Five-point finite-field formulae for μ, α, β and γ: a polar bond and a butadiene chain

1. Conventions

A uniform static field f acts along z. The Hamiltonian is H(f) = H₀ − fM, where M is the z component of the dipole operator. Premises: the nuclei are fixed, the basis is finite and independent of f, and the ground state at f = 0 is nondegenerate. The ground-state energy E(f) is then analytic in a disc |f| < f_c.

Define χₙ = −dⁿE/dfⁿ at f = 0, and write μ, α, β, γ for χ₁, χ₂, χ₃, χ₄:

E(f) = E₀ − μf − αf²/2 − βf³/6 − γf⁴/24 − χ₅f⁵/120 − χ₆f⁶/720 − …   (1)

By the Hellmann-Feynman theorem,

⟨M⟩ = −dE/df = μ + αf + βf²/2 + γf³/6 + …

So μ is the permanent dipole, α the polarizability, and β and γ the first and second hyperpolarizabilities. All are longitudinal (z) components in the Taylor-series convention. The elementary charge is e > 0. The atomic unit (a.u.) of χₙ is E_h(ea₀/E_h)ⁿ, with E_h the hartree and a₀ the Bohr radius.

2. General statement

Choose a step F > 0 with 2F < f_c, and take the five energies at f = 0, ±F, ±2F. For k = 1, 2 form

D_k = E(kF) − E(−kF),   S_k = E(kF) + E(−kF).

By (1), the differences hold the odd orders and the sums hold the even orders:

D_k = −2μkF − β(kF)³/3 − χ₅(kF)⁵/60 − …
S_k = 2E₀ − α(kF)² − γ(kF)⁴/12 − χ₆(kF)⁶/360 − 2χ₈(kF)⁸/8! − …

Going from k = 1 to k = 2 multiplies the term of order n by 2ⁿ. Hence 2ⁿD₁ − D₂ lacks the odd order n, and 2ⁿS₁ − S₂ lacks the even order n. Remove β, γ, μ and α in turn:

8D₁ − D₂ = −12μF + 2χ₅F⁵/5 + …
16S₁ − S₂ = 30E₀ − 12αF² + 2χ₆F⁶/15 + …
2D₁ − D₂ = 2βF³ + χ₅F⁵/2 + …
4S₁ − S₂ = 6E₀ + γF⁴ + χ₆F⁶/6 + χ₈F⁸/80 + …

Dropping χ₅ and all higher coefficients defines the five-point estimates, marked by a subscript F:

μ_F F = −2D₁/3 + D₂/12
α_F F² = 5E₀/2 − 4S₁/3 + S₂/12
β_F F³ = D₁ − D₂/2
γ_F F⁴ = −6E₀ + 4S₁ − S₂   (2)

The dropped terms give the truncation errors:

μ_F = μ − χ₅F⁴/30 + O(F⁶)
α_F = α − χ₆F⁴/90 + O(F⁶)
β_F = β + χ₅F²/4 + O(F⁴)
γ_F = γ + χ₆F²/6 + χ₈F⁴/80 + O(F⁶)   (3)

If the coefficient sought is nonzero, the relative error is O(F⁴) for μ and α, and O(F²) for β and γ. The orders differ because the two odd formulae share one first omitted term, of order F⁵, which is divided by F for μ and by F³ for β. Likewise the term of order F⁶ is divided by F² for α and by F⁴ for γ. If E(f) is a polynomial of degree 4 or less, (2) has no truncation error.

3. Hückel models in a field

Model premises: one orthonormal orbital per site, independent electrons, hopping between neighbours, and a position operator that is diagonal in the sites. Site j lies at z_j and carries a core charge +e. There is one electron per site on average. The origin is chosen so that Σz_j = 0, which makes the field energy of the cores vanish. With n_j the site occupation,

M = −e Σ z_j n_j,

and the field adds efz_j to the energy of an electron on site j.

Neighbouring sites are taken to be 2a apart along z. A double bond has the hopping element −t, with t > 0. Reduced field, step and coefficients are defined by

x = eaf/t,   X = eaF/t,   χₙ = gₙ t (ea/t)ⁿ.

The assumed parameters are t = 2.5 eV and a = 0.6 Å. The unit of field is then t/(ea) = 41.7 V/nm. All numbers below belong to the models.

4. Two sites: all four formulae

With one site the energy cannot curve as a function of f, so a nonzero α needs at least two. Put two sites at z = −a and +a, with site energies −Δ and +Δ, and let ξ = Δ/t. The one-electron matrix, in units of t, has the rows

( −(ξ + x),  −1 )
( −1,  ξ + x )

Its eigenvalues are ±√(1 + (ξ + x)²). Two electrons fill the lower level:

E = −2t √(1 + (ξ + x)²).   (4)

Write u = √(1 + ξ²). The branch points of (4) lie at x = −ξ ± i, so f_c = ut/(ea). Since E depends on ξ + x, the reduced coefficients are gₙ = 2 dⁿu/dξⁿ:

g₁ = 2ξ/u
g₂ = 2/u³
g₃ = −6ξ/u⁵
g₄ = 6(4ξ² − 1)/u⁷
g₅ = 30ξ(3 − 4ξ²)/u⁹
g₆ = 90(8ξ⁴ − 12ξ² + 1)/u¹¹   (5)

Hellmann-Feynman check: at f = 0 the lower eigenvector gives n₁ − n₂ = 2ξ/u. Thus ⟨M⟩ = ea(n₁ − n₂) = ea g₁, in agreement with the energy derivative.

By (3), the leading relative errors of μ_F, α_F, β_F and γ_F are, in this order,

−g₅X⁴/(30g₁),   −g₆X⁴/(90g₂),   g₅X²/(4g₃),   g₆X²/(6g₄).

Take an assumed Δ = 1 eV, so that ξ = 0.400, g₅ = 14.5 and g₆ = −28.5. Insert (4) into (2) with F = 1 V/nm (X = 0.0240), and again with the step doubled. The relative error is the estimate divided by the value from (5), minus 1.

Quantity | gₙ | relative error | leading term | error at 2F ÷ error at F
μ | 0.7428 | −2.16 × 10⁻⁷ | −2.16 × 10⁻⁷ | 16.0
α | 1.601 | 6.53 × 10⁻⁸ | 6.55 × 10⁻⁸ | 15.9
β | −1.656 | −0.00126 | −0.00126 | 3.99
γ | −1.285 | 0.00212 | 0.00213 | 3.97

Each error agrees with its leading term within 1 %. The ratios lie within 2 % of 16, 16, 4 and 4, the values that the orders in (3) give for F → 0.

5. Four sites: the butadiene chain

The chain models the π system of butadiene, C₄H₆. Four sites of zero site energy lie at z = −3a, −a, a, 3a. The two outer bonds have hopping −t and the central bond has −t′. Let r = (t′/t)², with 0 < r ≤ 1. The one-electron matrix, in units of t, has the rows

( −3x,  −1,  0,  0 )
( −1,  −x,  −√r,  0 )
( 0,  −√r,  x,  −1 )
( 0,  0,  −1,  3x )

Expanding the secular determinant about the central bond gives

[(λ + 3x)(λ + x) − 1][(λ − x)(λ − 3x) − 1] − r(λ² − 9x²) = λ⁴ − pλ² + q,

where, with y = x²,

p = 2 + r + 10y,   q = (1 − 3y)² + 9ry.

The roots come in pairs ±λ₁, ±λ₂. For real x we have q > 0, so no root is zero and the four-electron ground state is a nondegenerate closed shell. Take λ₁ and λ₂ positive. Then λ₁² + λ₂² = p and λ₁λ₂ = √q, so (λ₁ + λ₂)² = p + 2√q. Filling the two negative levels gives

E = −2t(λ₁ + λ₂) = −2t √(p + 2√q).   (6)

This is even in f. Hence μ = β = 0, and D₁ = D₂ = 0 makes μ_F = β_F = 0 at every step. Also S_k = 2E(kF), so three energies suffice:

γ_F F⁴ = −6E₀ + 8E(F) − 2E(2F).   (7)

Expansion in y. Write q = 1 + 2Ay + 9y², with A = 9r/2 − 3. Then

√q = 1 + Ay + (9 − A²)y²/2 − A(9 − A²)y³/2 + …

and p + 2√q = W² + c₁y + c₂y² + c₃y³ + …, with

W = √(4 + r),   c₁ = 4 + 9r,   c₂ = 27r(4 − 3r)/4,   c₃ = −Ac₂.

Put E = −2t(W + w₁y + w₂y² + w₃y³ + …). Square the bracket and match powers of y:

w₁ = c₁/(2W),   w₂ = (c₂ − w₁²)/(2W),   w₃ = (c₃ − 2w₁w₂)/(2W).

Comparison with (1) gives g₂ = 4w₁, g₄ = 48w₂ and g₆ = 2·6!·w₃. In closed form,

α = (e²a²/t) · 2(4 + 9r)/√(4 + r),
γ = (e⁴a⁴/t³) · 6P(r)/(4 + r)^(3/2),
P(r) = −16 + 360r − 297r² − 81r³.   (8)

Check: as r → 0, the coefficients g₂, g₄, g₆ tend to 4, −12, 180. These are twice the values of (5) at ξ = 0, as required for two separate nonpolar bonds.

Radius of convergence. For 0 < r ≤ 1 the two zeros of q in y are complex conjugates with product 1/9. They are branch points of (6) at |y| = 1/3. Any further singularity needs p + 2√q = 0, and therefore

p² − 4q = 64y² + 16(4 − r)y + r(4 + r) = 0,

with roots y± = [r − 4 ± 2√(4 − 3r)]/8. The root y₋ ≤ −5/8 lies outside the disc |y| < 1/3. At y₊ ≥ −1/8 both p and √q are positive, so p + 2√q does not vanish there. Hence

f_c = t/(√3 ea).

6. Longitudinal γ in numbers

Take an assumed t′ = 2 eV, so that r = 0.640. Then f_c = 24.1 V/nm and

w₁ = 2.265,   w₂ = 0.8944,   w₃ = −0.6904.

Equation (8) gives α = 126.8 a.u. and γ = 91497 a.u.

One evaluation in full, at F = 2 V/nm. From (6),

E₀ = -10.77032961 eV
E(F) = -10.79645168 eV
E(2F) = -10.87510005 eV

The combination (7) equals 5.644 × 10⁻⁴ eV. Division by F⁴ gives γ_F = 9.064 × 10⁴ a.u.

For this chain the general statement (3) reads

α_F/α − 1 = −4(w₃/w₁)X⁴ + O(X⁶),
γ_F/γ − 1 = 5(w₃/w₂)X² + O(X⁴).   (9)

The table sets the errors found from (2) and (6) beside the leading terms of (9). Every step satisfies 2F < f_c.

F (V/nm) | γ_F (a.u.) | γ_F/γ − 1 | leading term | α_F/α − 1 | leading term
0.5 | 91446 | −5.58 × 10⁻⁴ | −5.56 × 10⁻⁴ | 2.54 × 10⁻⁸ | 2.53 × 10⁻⁸
1 | 91290 | −0.00226 | −0.00222 | 4.11 × 10⁻⁷ | 4.04 × 10⁻⁷
2 | 90636 | −0.00940 | −0.00889 | 6.91 × 10⁻⁶ | 6.47 × 10⁻⁶
4 | 87516 | −0.0435 | −0.0356 | 1.31 × 10⁻⁴ | 1.04 × 10⁻⁴

At the smallest step both errors agree with (9) within 1 %. At the largest step the higher orders raise both by more than 10 % in magnitude. Throughout the table γ_F lies below γ and α_F lies above α, the signs that (3) gives for χ₆ < 0.

Sign of γ. The polynomial P is concave for r ≥ 0. It has P(0) = −16 and P(1) = −34, and P = 71.5 at the chosen r. So it has two zeros between 0 and 1, and γ is positive for

0.215 < t′/t < 0.960.

At the two ends of this interval γ vanishes, while g₆ = 1200 and −2860 respectively. There the relative error is undefined, and the estimate γ_F = χ₆F²/6 + O(F⁴) consists entirely of truncation error.

7. Extrapolation and choice of step

By (3), the F² term of γ_F cancels between the steps F and 2F:

(4γ_F − γ_2F)/3 = γ − χ₈F⁴/20 + O(F⁶).

This needs the energies at 0, ±F, ±2F and ±4F, and the premise 4F < f_c. For the chain at F = 1 V/nm the relative error changes from −0.00226 to 1.27 × 10⁻⁴, a reduction in magnitude by more than a factor of 10.

Now let each of the five energies carry an error of magnitude at most η. In γ_F F⁴ the energies at −2F, −F, 0, F, 2F have the weights −1, 4, −6, 4, −1. The magnitudes sum to 16, so these errors shift γ_F by at most 16η/F⁴. Adding the leading truncation term gives the error estimate

B(F) = |χ₆|F²/6 + 16η/F⁴.

For χ₆ ≠ 0, setting dB/dF = 0 gives the minimum:

F_opt = (192η/|χ₆|)^(1/6),   B(F_opt) = |χ₆|F_opt²/4.

With an assumed η = 10⁻⁸ eV, the chain has F_opt = 1.26 V/nm and B(F_opt)/γ = 0.53 %. Since F_opt scales as η^(1/6), the minimum scales as η^(1/3): lowering it by one power of ten takes three more correct decimal places in the energies.

The plot below shows B(F)/γ and its two terms against the step, together with the full truncation error |γ_F/γ − 1| from (6) and (7), for the chain with r = 0.640 and η = 10⁻⁸ eV. Below F_opt = 1.26 V/nm the estimate rises steeply, because the energy errors are divided by F⁴; above it the truncation term dominates. The full truncation error follows its leading term at small steps and exceeds it increasingly at larger ones, where B(F) therefore underestimates the error.

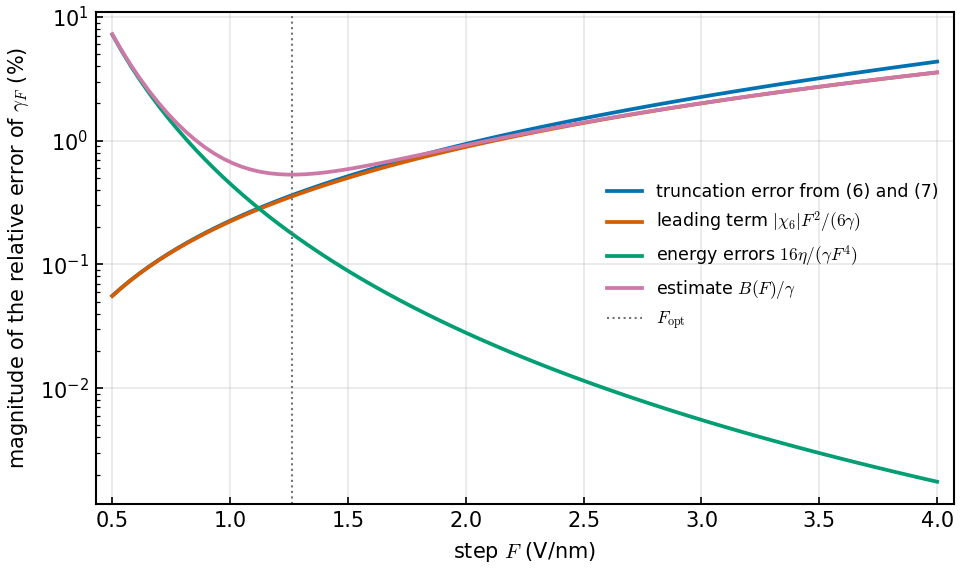

